**Hsu range of active cavity sizes**

**Statement**

A heated wall carries a liquid layer of thickness d in which the temperature falls linearly from the wall value T_w to the bulk value T_b. A vapour embryo stands as a hemisphere on the mouth of a cavity of radius r. With the premises listed below, the cavity is active when r₋ ≤ r ≤ r₊, where

r∓ = d ΔT_w / [2(ΔT_w + ΔT_sub)] · {1 ∓ √[1 − 8σT_sat(ΔT_w + ΔT_sub) / (ρ_v h_fg d ΔT_w²)]}.

The upper sign gives the smaller radius r₋, the lower sign the larger radius r₊. If the expression under the root is negative, no cavity is active. If it is zero, a single radius is active.

**Symbols and conventions**

T_sat is the saturation temperature at the liquid pressure p_l, on the absolute scale. The wall superheat is ΔT_w = T_w − T_sat > 0. The bulk subcooling is ΔT_sub = T_sat − T_b ≥ 0, so saturated bulk liquid has ΔT_sub = 0. The surface tension is σ, the density of saturated vapour is ρ_v, and the latent heat per unit mass is h_fg; all three are taken at T_sat. The height y is measured from the wall into the liquid. Two abbreviations shorten the algebra:

S = ΔT_w + ΔT_sub,  B = 2σT_sat/(ρ_v h_fg).

S is the full temperature drop across the layer. B has the dimension of temperature times length.

**Premises**

1. The embryo contains pure vapour. Its surface is a hemisphere whose radius of curvature, height and base radius all equal the mouth radius r.
2. The liquid pressure p_l is uniform over the height of the embryo.
3. The vapour and liquid obey local thermodynamic equilibrium relations, expanded to first order about the saturation state (T_sat, p_l). The surface tension is constant.
4. The liquid temperature is that of the undisturbed layer: linear for 0 ≤ y ≤ d and equal to T_b for y > d.
5. A cavity is called active if the liquid at the height of the embryo's top is at least as hot as the temperature at which the embryo is in equilibrium. Equality is included.

Premise 5 defines activity at the hemispherical stage. The properties of the solid wall do not enter separately: the wall acts through T_w and through the mouth radius r.

**Proof**

*Step 1: pressure in the embryo.* Consider the vertical forces on the hemispherical surface. The excess pressure Δp = p_v − p_l acts along the outward normal. A ring at polar angle θ has area 2πr² sin θ dθ, and its normal has vertical component cos θ. The upward force is therefore

∫₀^{π/2} Δp cos θ · 2πr² sin θ dθ = πr²Δp.

At the rim the surface meets the plane of the mouth at a right angle, so surface tension pulls vertically downward with force 2πrσ. Equating the two forces gives the Young–Laplace relation

Δp = 2σ/r.

*Step 2: temperature needed for equilibrium.* Let g be the Gibbs energy per unit mass, s the entropy per unit mass and v the volume per unit mass. Across the curved surface, vapour at p_v and liquid at p_l are in equilibrium at temperature T when

g_v(T, p_v) = g_l(T, p_l).

The two Gibbs energies are equal at (T_sat, p_l), because this is a saturation state. Write T = T_sat + θ, where θ now denotes a superheat. Since dg = −s dT + v dp, the first-order expansion is

g_v − g_l = −(s_v − s_l)θ + v_vΔp.

There is no term in v_l, because the liquid pressure remains p_l. At saturation, g_v = g_l implies h_v − h_l = T_sat(s_v − s_l), so that s_v − s_l = h_fg/T_sat. With v_v = 1/ρ_v,

g_v − g_l = −h_fg θ/T_sat + Δp/ρ_v.

Setting this to zero and inserting Step 1 gives the equilibrium superheat

θ_eq(r) = 2σT_sat/(ρ_v h_fg r) = B/r.

For θ > θ_eq the difference g_v − g_l is negative, so liquid evaporates into the embryo. For θ < θ_eq it is positive, so vapour condenses. This fixes the direction of the inequality in premise 5.

*Step 3: temperature available in the layer.* For 0 ≤ y ≤ d, the linear profile is

T_l(y) = T_w − (T_w − T_b)y/d.

Because T_w − T_b = (T_w − T_sat) + (T_sat − T_b) = S, the liquid superheat is

T_l(y) − T_sat = ΔT_w − S y/d.

It decreases with y, since S > 0. The top of the embryo, at y = r, is thus its coldest point. If the liquid is hot enough there, it is hot enough along the whole embryo surface.

*Step 4: the activity condition.* For r ≤ d, premise 5 becomes

ΔT_w − S r/d ≥ B/r.

For r > d, the liquid at the top has superheat −ΔT_sub ≤ 0, whereas the required superheat B/r is positive. No such cavity is active, and the search can be confined to r ≤ d.

*Step 5: solution of the inequality.* Multiplication by r > 0 preserves the inequality. Collecting all terms on one side gives

S r²/d − ΔT_w r + B ≤ 0.

Multiply by the positive factor 4S/d and complete the square:

(2S r/d − ΔT_w)² ≤ ΔT_w² − 4SB/d.

The left side is a square. A real solution therefore requires ΔT_w² ≥ 4SB/d. When this holds, taking square roots gives

−√(ΔT_w² − 4SB/d) ≤ 2S r/d − ΔT_w ≤ √(ΔT_w² − 4SB/d).

Solving for r and taking ΔT_w > 0 out of the root,

r∓ = [d ΔT_w/(2S)] · {1 ∓ √[1 − 4SB/(d ΔT_w²)]}.

Since 4SB = 8σT_sat(ΔT_w + ΔT_sub)/(ρ_v h_fg), this is the stated formula.

*Step 6: position of the roots.* The quantity 4SB/(d ΔT_w²) is positive, so the square root is smaller than 1. Hence r₋ > 0 and r₊ < d ΔT_w/S. Because ΔT_sub ≥ 0, the ratio ΔT_w/S is at most 1, and therefore r₊ < d. Both roots lie inside the layer, where the linear profile was used. This completes the proof.

**The stages before the hemisphere**

Let the embryo emerge as a spherical cap of height y ≤ r with its rim fixed at the mouth. The sphere to which the cap belongs has radius

R_c = (r² + y²)/(2y).

From (r − y)² ≥ 0 it follows that R_c ≥ r, with equality at y = r. The hemisphere thus needs the greatest equilibrium superheat of these caps. A lower cap also has a hotter top. For an active cavity,

ΔT_w − S y/d ≥ ΔT_w − S r/d ≥ B/r ≥ B/R_c.

The condition satisfied by the hemisphere is therefore satisfied by every lower cap on the same mouth.

**Consequences**

*Onset.* The smallest wall superheat with an active radius follows from a zero discriminant:

ΔT_w² − (4B/d)ΔT_w − (4B/d)ΔT_sub = 0.

The product of the two roots of this equation in ΔT_w is −(4B/d)ΔT_sub ≤ 0. The positive root is

ΔT_on = (2B/d){1 + √[1 + d ΔT_sub/B]}.

At onset r₋ and r₊ coincide at r_on = d ΔT_on/(2S). The zero discriminant also gives S = d ΔT_on²/(4B), and hence

r_on = 2B/ΔT_on.

For saturated bulk liquid these relations reduce to ΔT_on = 4B/d and r_on = d/2.

*Sum of the reciprocals.* The quadratic in Step 5 has root sum r₋ + r₊ = d ΔT_w/S and root product r₋r₊ = Bd/S. Division gives

1/r₋ + 1/r₊ = ΔT_w/B.

The right side contains neither d nor ΔT_sub. Define r₀ = B/ΔT_w, the equilibrium radius in liquid uniformly at the wall temperature. Since 1/r₋ is the larger of the two reciprocals, it is at least half their sum and smaller than the whole sum. This yields

r₀ < r₋ ≤ 2r₀ ≤ r₊.

The temperature gradient thus raises the smallest active radius above r₀, by at most a factor of 2.

*Form for small radii.* Dividing the root product by r₊ gives

r₋ = 2B / (ΔT_w{1 + √[1 − 4SB/(d ΔT_w²)]}).

This form avoids subtracting two nearly equal numbers when the root is close to 1. It also shows that r₋ tends to r₀ when d grows without bound at fixed ΔT_w and ΔT_sub.

*Direction of change.* Consider the margin

f = ΔT_w − (ΔT_w + ΔT_sub)r/d − B/r,

which is non-negative for active radii. Its partial derivatives are

∂f/∂ΔT_w = 1 − r/d,  ∂f/∂ΔT_sub = −r/d,  ∂f/∂d = S r/d².

For 0 < r < d the first and third are positive and the second is negative. A higher wall superheat or a thicker layer keeps every active radius active and turns f positive at the old end points, so the range widens on both sides. A higher subcooling makes f negative at the old end points, so the range narrows on both sides or vanishes.

*Superheat for a given cavity.* For a mouth of radius r < d, solving the condition of Step 4 for ΔT_w gives

ΔT_w ≥ [B/r + ΔT_sub r/d] / (1 − r/d).

With saturated bulk liquid the threshold is

ΔT_req(r) = Bd/[r(d − r)].

It is unchanged when r is replaced by d − r. Since r(d − r) = d²/4 − (r − d/2)², its minimum lies at r = d/2 and equals 4B/d, in agreement with the onset result.

**Numerical illustration: saturated water on a silicon heater**

Water is represented by a model liquid with assumed values: T_sat = 373 K, σ = 0.06 N/m, ρ_v = 0.6 kg/m³ and h_fg = 2.3 × 10⁶ J/kg. The results below belong to this model. The silicon surface is held at a wall superheat of 5 K, the thermal layer is 100 μm thick, and the bulk liquid is saturated, so ΔT_sub = 0 and S = ΔT_w.

The capillary parameter is

B = 2σT_sat/(ρ_v h_fg) = 32.4 K μm.

The onset superheat is 4B/d = 1.30 K, with a first active radius of d/2 = 50 μm. The chosen wall superheat exceeds this onset value, so a range of active radii exists. The expression under the root is

1 − 8σT_sat/(ρ_v h_fg d ΔT_w) = 0.741,

and its square root is 0.861. The limits are

r₋ = (d/2)(1 − 0.861) = 6.97 μm,

r₊ = (d/2)(1 + 0.861) = 93.0 μm.

At the smaller limit, the liquid superheat at the top of the embryo is ΔT_w(1 − r₋/d) = 4.65 K, equal to the required B/r₋. At the larger limit, both quantities are 0.349 K.

A cavity etched into the silicon with a mouth radius of 5 μm lies below r₋ and is inactive at this wall superheat. Its threshold is Bd/[r(d − r)] = 6.83 K.

The mouth radius r is varied in the plot of the threshold ΔT_req(r), with saturated bulk liquid and the layer thickness held at 100 μm. The curve lies below the chosen wall superheat of 5 K only between r₋ and r₊, which is the active range. Its minimum, at r = d/2, is the onset superheat, and it rises steeply towards both very small radii and radii close to d.

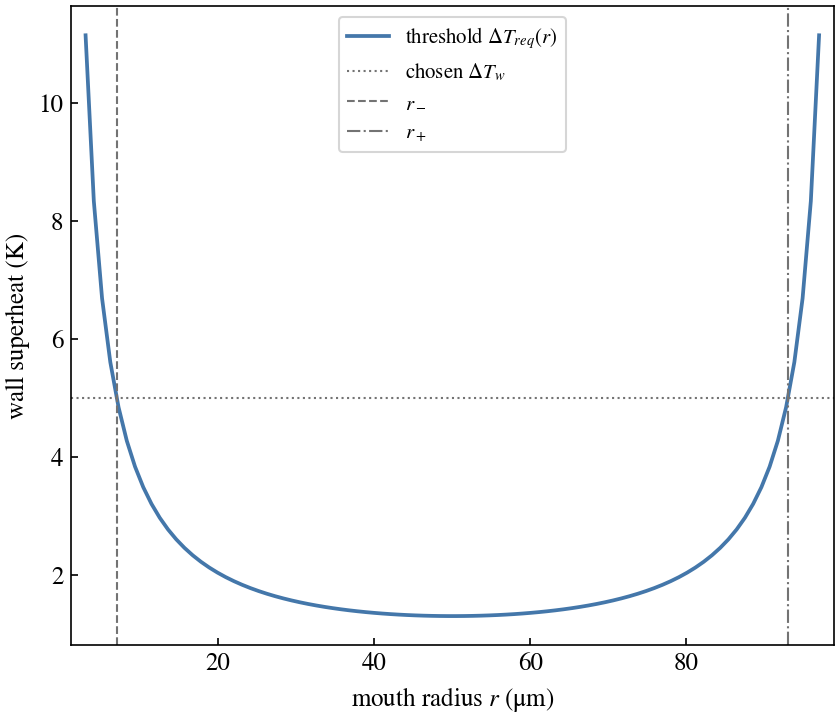

